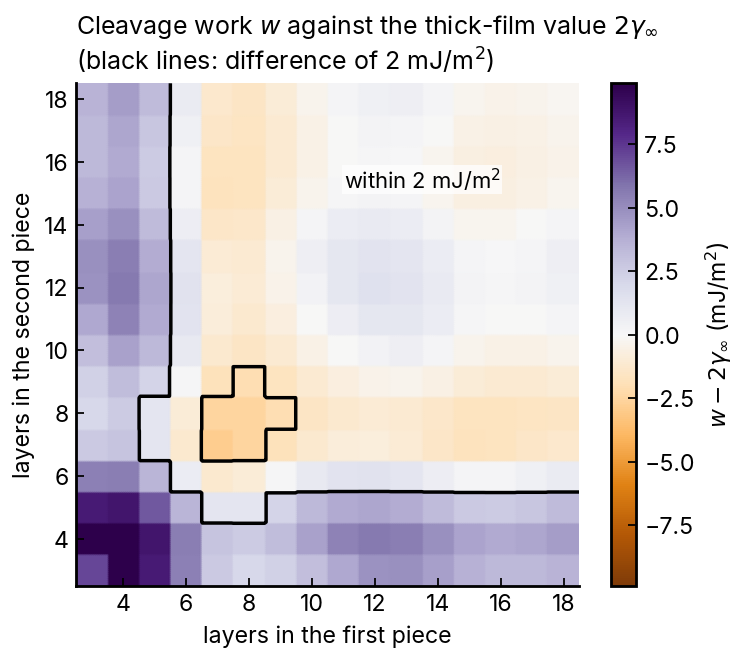

Each cell is one cut: a potassium film with (110) faces is separated into two pieces, with $p$ layers in the first and $q$ in the second. The simple formula under test sets the work per area to a constant, $w=2\gamma_\infty=138.9$ mJ/m², twice the surface energy of a thick film. The colour is its error. The reference values come from exact level filling for free electrons between hard walls, with atoms held in place.

**1. Fix the tolerance, then find which side of the line you are on.**
The black lines mark an error of 2 mJ/m² of either sign, or 1.4% of $2\gamma_\infty$. The large pale region satisfies it. The closed outline near the lower left is a hole in that region: its orange cells lie below −2. A safe rectangular rule must therefore avoid the hole as well as the purple margins. Requiring at least 6 layers in one piece and at least 10 in the other does so.

**2. Use the far end of a column to isolate one piece.**
Write $\Delta(N)=\gamma(N)-\gamma_\infty$ for the excess surface energy of an $N$-layer film. Then

$$w-2\gamma_\infty=2[\Delta(p)+\Delta(q)-\Delta(p+q)].$$

Near the top of the map, $q$ and $p+q$ are both large and their terms are small. What remains is roughly $2\Delta(p)$, so each column keeps a nearly constant tint. In column 8 it is about −1.5 mJ/m².

Now predict the 8+8 cell. Two such pieces should give about −3. The cell itself is nearer −2.5, because the uncut 16-layer film also lies slightly below the thick-film value, and its deficit is subtracted. The hole is thus mainly the sum of two single-film deficits.

**3. Separate convergence from cancellation.**
Follow the vertical boundary down from the top. At one place it steps left and admits a five-layer piece. Read the permitted partners from the vertical axis, then look at the columns for those same thicknesses: they are orange. The partner's deficit offsets much of the five-layer film's excess. The total work is acceptable there, although $\gamma_\infty$ remains a poor value for the five-layer film alone.

**4. Ask what survives a change of phase.**
The tints alternate because $\Delta(N)$ oscillates as standing-wave levels cross the Fermi energy. Sampled at whole layers, the oscillation has a period of 8.15 layers. Its leading-order amplitude is

$$A(N)=0.494\left(\frac{4.09}{D}\right)^2\ \text{mJ/m}^2,\qquad D=0.377N+0.322,$$

with $D$, the distance between the walls, in nm. If all three terms conspire, the error reaches $2[A(p)+A(q)+A(p+q)]$. For two equal pieces:

- 10+10 layers: $2(0.494+0.494+0.134)=2.24$ mJ/m²
- 11+11 layers: $2(0.414+0.414+0.111)=1.88$ mJ/m²

From 11 layers in each piece upwards, the tolerance therefore holds at leading order whatever the phases. The thinner part of the pale region relies on where the maxima and minima happen to fall. A substrate that shifts the reflection phase could redraw the boundary there.

**5. Check whether your question concerns a value or a difference.**
Cuts of the same parent film lie on a descending diagonal, $p+q=$ constant. Take 16 layers and go from 4+12 to 8+8. The colour changes sign, and the work falls by about 8 mJ/m². The constant formula gives zero for this difference. Even inside the pale region it cannot rank cuts; for that, keep the $\Delta$ terms.

**Working range for $w\simeq2\gamma_\infty$**

| Layers in the pieces | Error |
|---|---|
| both at least 6 | below 3 mJ/m² over the cells drawn |
| one at least 6, the other at least 10 | below 2 mJ/m² over the cells drawn |
| both at least 11 | below 2 mJ/m² for any phase, at leading order |

Carry over the tolerance in mJ/m², not the percentage. The constant 138.9 mJ/m² contains kinetic energy alone and is not potassium's real cleavage work. Self-consistent local-density jellium changes that mean strongly, but keeps the extrema at the same layer numbers and about 0.95 of the oscillation amplitude.